# Zero-force sum rule for the exchange–correlation kernel

**Problem.** Show by two independent methods that the exchange–correlation (xc) kernel of a ground state with density $n_0$ and xc potential $v_{xc,0}$ obeys

$$\int f_{xc}(\mathbf r,\mathbf r',\omega)\,\nabla' n_0(\mathbf r')\,d^3r'=\nabla v_{xc,0}(\mathbf r) \tag{1}$$

for every frequency $\omega$. State what each method assumes. Verify the rule for the adiabatic local-density approximation (ALDA) in a model of the Be atom.

## 1. Conventions and common premises

We use Hartree atomic units. The $N$ electrons have the spin-free, nonrelativistic Hamiltonian

$$H=T+\sum_j v(\mathbf r_j,t)+W,\qquad T=-\tfrac12\sum_j\nabla_j^2,\qquad W=\sum_{j<k}w(\mathbf r_j-\mathbf r_k),$$

with $w(\mathbf r)=1/r$. The Kohn–Sham (KS) system has the same density $n(\mathbf r,t)$, no pair interaction, and the local potential

$$v_s=v+v_H+v_{xc},\qquad v_H(\mathbf r,t)=\int w(\mathbf r-\mathbf r')\,n(\mathbf r',t)\,d^3r'. \tag{2}$$

A subscript 0 marks ground-state quantities. For Be, $N=4$ and $v_0=-4/r$, with the nucleus fixed at the origin.

First-order changes vary as $e^{-i\omega t}$, the physical change being the real part. We take $\operatorname{Im}\omega>0$, so that both systems start from their ground states in the remote past. Real frequencies are reached by the limit $\operatorname{Im}\omega\to0^+$. Kernels act as integral operators: $(\chi u)(\mathbf r)=\int\chi(\mathbf r,\mathbf r',\omega)\,u(\mathbf r')\,d^3r'$.

Both derivations use two premises.

- **P1.** The interacting and KS ground states are nondegenerate and share the density $n_0$. The potentials $v_0$ and $v_{s,0}$ are even under $\mathbf r\to-\mathbf r$, and hence so are $n_0$ and $v_{xc,0}$.
- **P2.** The density responds linearly, $\delta n=\chi\,\delta v=\chi_s\,\delta v_s$. For $\operatorname{Im}\omega>0$, either of $\chi u=0$ and $\chi_s u=0$ implies that $u$ is constant in space.

By P2, a density change that both systems can produce determines $\delta v$ and $\delta v_s$ up to constants. Equation (2) then determines $\delta v_{xc}$ up to a constant, and this defines the kernel:

$$\delta v_{xc}=f_{xc}\,\delta n,\qquad f_{xc}=\chi_s^{-1}-\chi^{-1}-w. \tag{3}$$

**Fixing the constant.** By P1, $\chi$ and $\chi_s$ commute with inversion, so an odd $\delta n$ is produced by potentials that are odd up to a constant. We fix the constant by taking $\delta v_{xc}$ odd whenever $\delta n$ is odd. Define the residual

$$D_\alpha(\mathbf r,\omega)=(f_{xc}\,\partial_\alpha n_0)(\mathbf r)-\partial_\alpha v_{xc,0}(\mathbf r),\qquad \alpha=x,y,z. \tag{4}$$

Both terms are odd in $\mathbf r$, and an odd constant is zero. It therefore suffices to prove that $D_\alpha$ is independent of $\mathbf r$.

## 2. Derivation A: rigid acceleration of the ground state

The method is to construct one solution of the time-dependent problem in both systems and to read off its xc potential.

**Step 1. A moving ground state.** Let $\Psi_0$ be the interacting ground state, with energy $E_0$. Let $\mathbf X(t)$ be a displacement that vanishes exponentially in the remote past. Define

$$\Psi=e^{i\Theta}\,\tilde\Psi,\qquad \tilde\Psi=\Psi_0(\mathbf r_1-\mathbf X,\dots,\mathbf r_N-\mathbf X),$$

$$\Theta=\dot{\mathbf X}\cdot\sum_j\mathbf r_j-\frac N2\int_{-\infty}^t\dot{\mathbf X}^2\,dt'-E_0t.$$

The phase drops out of $|\Psi|^2$, so the density is $n_0(\mathbf r-\mathbf X(t))$.

**Step 2. The potential that drives it.** Differentiation gives

$$i\partial_t\Psi=e^{i\Theta}\Big[E_0+\frac N2\dot{\mathbf X}^2-\ddot{\mathbf X}\cdot\sum_j\mathbf r_j-i\dot{\mathbf X}\cdot\sum_j\nabla_j\Big]\tilde\Psi,$$

$$T\Psi=e^{i\Theta}\Big[T+\frac N2\dot{\mathbf X}^2-i\dot{\mathbf X}\cdot\sum_j\nabla_j\Big]\tilde\Psi.$$

The terms containing the velocity cancel in the difference. Since $W$ depends on coordinate differences, a common shift leaves it unchanged, and the shifted ground-state equation reads

$$(E_0-T)\tilde\Psi=\Big[\sum_jv_0(\mathbf r_j-\mathbf X)+W\Big]\tilde\Psi.$$

Hence $\Psi$ solves $i\partial_t\Psi=H\Psi$ with

$$v(\mathbf r,t)=v_0(\mathbf r-\mathbf X)-\ddot{\mathbf X}\cdot\mathbf r. \tag{5}$$

The last term supplies the uniform force $\ddot{\mathbf X}$ on each electron.

**Step 3. The KS system.** Steps 1 and 2 also hold with $W=0$, with the KS determinant in place of $\Psi_0$ and $v_{s,0}$ in place of $v_0$. The same moving density is therefore produced by

$$v_s(\mathbf r,t)=v_{s,0}(\mathbf r-\mathbf X)-\ddot{\mathbf X}\cdot\mathbf r. \tag{6}$$

**Step 4. Subtraction.** Shifting the integration variable in (2) gives $v_H(\mathbf r,t)=v_{H,0}(\mathbf r-\mathbf X)$. Subtract this and (5) from (6). The acceleration terms cancel, and up to a function of time

$$v_{xc}(\mathbf r,t)=v_{xc,0}\big(\mathbf r-\mathbf X(t)\big). \tag{7}$$

The xc potential follows a rigidly moving density without delay.

**Step 5. Linearisation.** Put $\mathbf X=\operatorname{Re}(\mathbf a\,e^{-i\omega t})$. To first order in $\mathbf a$ the amplitudes are

$$\delta n=-\mathbf a\cdot\nabla n_0,\qquad \delta v=-\mathbf a\cdot\nabla v_0+\omega^2\,\mathbf a\cdot\mathbf r,\qquad \delta v_s=-\mathbf a\cdot\nabla v_{s,0}+\omega^2\,\mathbf a\cdot\mathbf r.$$

The frequency enters $\delta v$ and $\delta v_s$ through the same term. It is absent from the first-order form of (7),

$$\delta v_{xc}=-\mathbf a\cdot\nabla v_{xc,0}+\text{constant}.$$

Inserting $\delta n$ and $\delta v_{xc}$ in (3) shows that $\sum_\alpha a_\alpha D_\alpha$ is constant in space. Since $\mathbf a$ is arbitrary, each $D_\alpha$ is constant, and by parity it is zero. This proves (1). ∎

## 3. Derivation B: momentum balance and reciprocity

The method is to show that the net xc force vanishes for an arbitrary perturbation, and then to use the symmetry of the response functions. It needs one more premise.

- **P3.** Every response $\delta n=\chi\,\delta v$ can also be produced in the KS system, and both systems can produce the density changes $\partial_\alpha n_0$. The densities decay fast enough for the force integrals to converge and for surface terms to vanish.

**Step 1. Ehrenfest's theorem.** With the total momentum $\mathbf P=-i\sum_j\nabla_j$,

$$i\Big[H,\sum_j\mathbf r_j\Big]=\mathbf P,\qquad i[H,\mathbf P]=-\sum_j\nabla v(\mathbf r_j,t)-\sum_j\nabla_jW.$$

The last sum vanishes pair by pair, because $(\nabla_j+\nabla_k)\,w(\mathbf r_j-\mathbf r_k)=0$. Therefore

$$\frac{d^2}{dt^2}\int\mathbf r\,n\,d^3r=-\int n\,\nabla v\,d^3r. \tag{8}$$

**Step 2. The zero-force theorem.** The KS system obeys (8) with $v_s$ in place of $v$. The left sides are equal because the densities are equal, so

$$\int n\,\nabla(v_H+v_{xc})\,d^3r=0.$$

The Hartree part is

$$\int n\,\nabla v_H\,d^3r=-\iint n(\mathbf r,t)\,n(\mathbf r',t)\,\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|^3}\,d^3r\,d^3r'.$$

Its integrand changes sign when $\mathbf r$ and $\mathbf r'$ are exchanged, so it vanishes. At each time, then,

$$\int n(\mathbf r,t)\,\nabla v_{xc}(\mathbf r,t)\,d^3r=0. \tag{9}$$

**Step 3. Linearisation.** Write $\langle p,q\rangle=\int p\,q\,d^3r$, without complex conjugation. The first-order part of (9) is

$$\langle\delta n,\partial_\alpha v_{xc,0}\rangle+\langle n_0,\partial_\alpha\delta v_{xc}\rangle=0.$$

Integrate the second term by parts and insert (3):

$$\langle\delta n,\partial_\alpha v_{xc,0}\rangle=\langle\partial_\alpha n_0,f_{xc}\,\delta n\rangle. \tag{10}$$

Here the density gradient is contracted with the first argument of the kernel, whereas (1) contracts it with the second.

**Step 4. Reciprocity.** The unperturbed Hamiltonian is real, so its eigenfunctions and the transition densities $\rho_m(\mathbf r)=\langle0|\hat n(\mathbf r)|m\rangle$ can be chosen real. With excitation energies $\Omega_m$, first-order perturbation theory gives

$$\chi(\mathbf r,\mathbf r',\omega)=\sum_{m\ne0}\rho_m(\mathbf r)\rho_m(\mathbf r')\Big[\frac1{\omega-\Omega_m}-\frac1{\omega+\Omega_m}\Big]=\sum_{m\ne0}\frac{2\Omega_m\,\rho_m(\mathbf r)\rho_m(\mathbf r')}{\omega^2-\Omega_m^2},$$

where the sum includes the continuum. This is symmetric in $\mathbf r$ and $\mathbf r'$. For two responses $p=\chi u$ and $q=\chi u'$ it follows that

$$\langle p,\chi^{-1}q\rangle=\langle\chi u,u'\rangle=\langle u,\chi u'\rangle=\langle q,\chi^{-1}p\rangle.$$

The free constants in $\chi^{-1}$ drop out, because particle conservation makes $p$ and $q$ integrate to zero. The same argument applies to $\chi_s$, and $w$ is symmetric. By (3),

$$\langle p,f_{xc}\,q\rangle=\langle q,f_{xc}\,p\rangle. \tag{11}$$

**Step 5. Removing the perturbation.** Apply (11) to the right side of (10), with $p=\partial_\alpha n_0$ and $q=\delta n$. The result is $\langle\delta n,D_\alpha\rangle=0$. With $\delta n=\chi\,\delta v$ and the symmetry of $\chi$, this becomes

$$\langle\delta v,\chi D_\alpha\rangle=0\quad\text{for every }\delta v.$$

Thus $\chi D_\alpha=0$. By P2, $D_\alpha$ is constant, and by parity it is zero. This proves (1). ∎

In either derivation, the left side of (1) equals the same function of $\mathbf r$ throughout the upper half-plane of $\omega$. Its limit at every real frequency is therefore that function too.

## 4. What each route assumes

| | Route A | Route B |
|---|---|---|
| Property of $W$ | Unchanged by a common finite shift | Pair forces sum to zero |
| Role of $T$ | A linear phase transforms it to the moving frame | It gives the equation of motion (8) |
| Perturbations used | Rigid displacements | Arbitrary $\delta v$ |
| Existence of the potentials | Constructed in (5) and (6) | Assumed in P3 |
| Use of P2 | Identifies the constructed potentials with those in (3); must cover $\mathbf a\cdot\mathbf r$ and $\mathbf a\cdot\nabla v_0$ | Defines the kernel and turns $\chi D_\alpha=0$ into a constant $D_\alpha$ |
| Symmetry of the kernel | Not used | Needed to pass from (10) to (1) |
| Intermediate result beyond first order | Translation law (7) | Zero-force theorem (9) |

The two properties of $W$ are the finite and infinitesimal forms of translational invariance. Neither route requires $v_0$ to be translationally invariant. Route A does not use (9), and route B does not use (7).

Both routes use inversion symmetry for the last step alone. Without it they give (1) up to a constant vector, which reflects the free constant in $\delta v_{xc}$.

For an approximate functional, (7) is sufficient for (1). The alternative condition (9) gives (10), and it leads to (1) when the kernel is also symmetric.

## 5. The ALDA kernel for Be

Let $e(n)$ be the xc energy per volume of the uniform electron gas. The ALDA is defined by $v_{xc}(\mathbf r,t)=e'(n(\mathbf r,t))$, so

$$f_{xc}^{\rm ALDA}(\mathbf r,\mathbf r',\omega)=e''(n_0(\mathbf r))\,\delta(\mathbf r-\mathbf r').$$

It meets the conditions of both routes. A local, instantaneous function of the density obeys (7). It obeys (9) because $n\nabla e'(n)=\nabla[ne'-e]$ integrates to a vanishing surface term, and its kernel is symmetric. The sum rule itself reduces to the chain rule,

$$e''(n_0)\,\nabla n_0=\nabla e'(n_0),$$

which holds wherever $n_0$ is positive and differentiable, whether or not it is self-consistent.

**Model.** Keep the exchange part of $e$:

$$e_x=-\frac34\Big(\frac3\pi\Big)^{1/3}n^{4/3},\qquad v_x=e_x'=-\Big(\frac{3n}\pi\Big)^{1/3},\qquad e_x''=-\frac13\Big(\frac3\pi\Big)^{1/3}n^{-2/3}.$$

Represent the configuration $1s^22s^2$ by the normalised Slater functions

$$s_1=\sqrt{\zeta_1^3/\pi}\;e^{-\zeta_1r},\qquad s_2=\sqrt{\zeta_2^5/(3\pi)}\;r\,e^{-\zeta_2r},$$

with assumed exponents $\zeta_1$ = 3.7 and $\zeta_2$ = 1.0 in inverse bohr. Orthogonalising $s_2$ to $s_1$ gives

$$n_0=2s_1^2+\frac{2(s_2-Ss_1)^2}{1-S^2},\qquad S=\frac{8\sqrt{3\zeta_1^3\zeta_2^5}}{(\zeta_1+\zeta_2)^4}.$$

The overlap is $S$ = 0.202. Both sides of (1) are radial. The table gives the model's values in atomic units, with the last column obtained from $v_{x,0}$ by a central difference of step 0.0001 bohr.

| $r$ | $n_0$ | $dn_0/dr$ | $e_x''(n_0)$ | $e_x''\,dn_0/dr$ | $dv_{x,0}/dr$ |
|---|---|---|---|---|---|
| 0.25 | 5.21 | −39.0 | −0.109 | 4.26 | 4.26 |
| 0.5 | 0.799 | −5.97 | −0.381 | 2.28 | 2.28 |
| 1.0 | 0.0405 | −0.115 | −2.78 | 0.320 | 0.320 |
| 2.0 | 0.0160 | −0.0155 | −5.16 | 0.0802 | 0.0802 |

The last two columns agree, as (1) requires.

The kernel side of (1), $e_x''(n_0)\,dn_0/dr$, is compared in the figure with the potential side, $dv_{x,0}/dr$, as a function of $r$ for $\zeta_1$ = 3.7 and $\zeta_2$ = 1.0 in inverse bohr; the points mark the tabulated radii. The two curves lie on top of each other throughout: in the steep fall across the $1s$ core, in the dip between the shells, and over the broad maximum in the $2s$ shell.

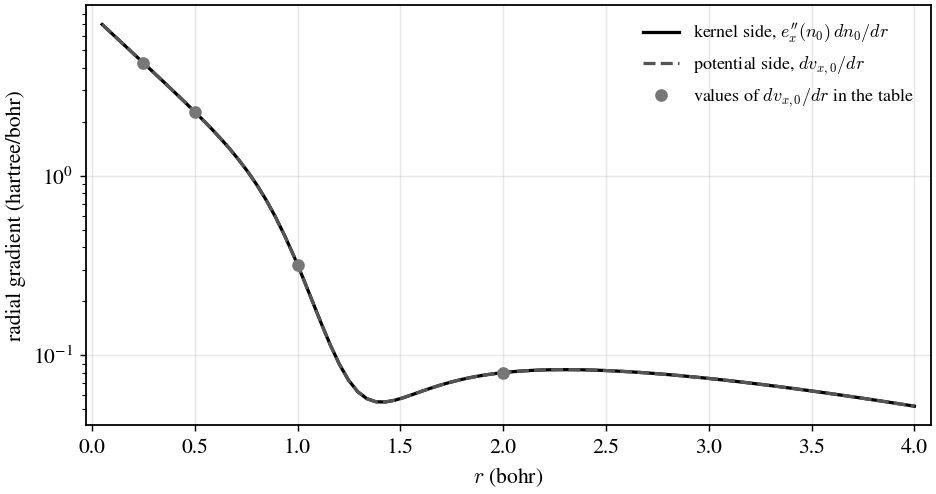

**Force balance.** Take the polarising change $\delta n=\eta\,z\,n_0$, with small amplitude $\eta$. Since $ne_x''=v_x/3$, it produces $\delta v_x=\eta\,z\,v_{x,0}/3$. Write $E_x=\int e_x(n_0)\,d^3r$ and use $ne_x'-e_x=e_x/3$. Integration by parts gives the two first-order forces along $z$:

$$F_1=-\int\delta n\,\partial_zv_{x,0}\,d^3r=-\frac\eta3\int z\,\partial_ze_x\,d^3r=\frac\eta3E_x,$$

$$F_2=-\int n_0\,\partial_z\delta v_x\,d^3r=\frac\eta3\int z\,\partial_ze_x\,d^3r=-\frac\eta3E_x.$$

In the model $E_x$ = −2.36 hartree. Radial quadrature of the two force integrals gives $F_1/\eta$ = −0.786 hartree and $F_2/\eta$ = 0.786 hartree, which cancel in accordance with (10).

**Consequence for local kernels.** Multiplying the ALDA exchange kernel by a factor $\lambda(\omega)$ at fixed $v_{x,0}$ multiplies $F_2$ by $\lambda$. This leaves a net force $(1-\lambda)\,\eta E_x/3$, which violates (9) unless $\lambda=1$. More generally, for a kernel $g(\mathbf r,\omega)\,\delta(\mathbf r-\mathbf r')$, equation (1) reads $g\,\nabla n_0=\nabla v_{xc,0}$. A kernel of this local form that obeys the sum rule is therefore independent of frequency wherever $\nabla n_0\neq0$.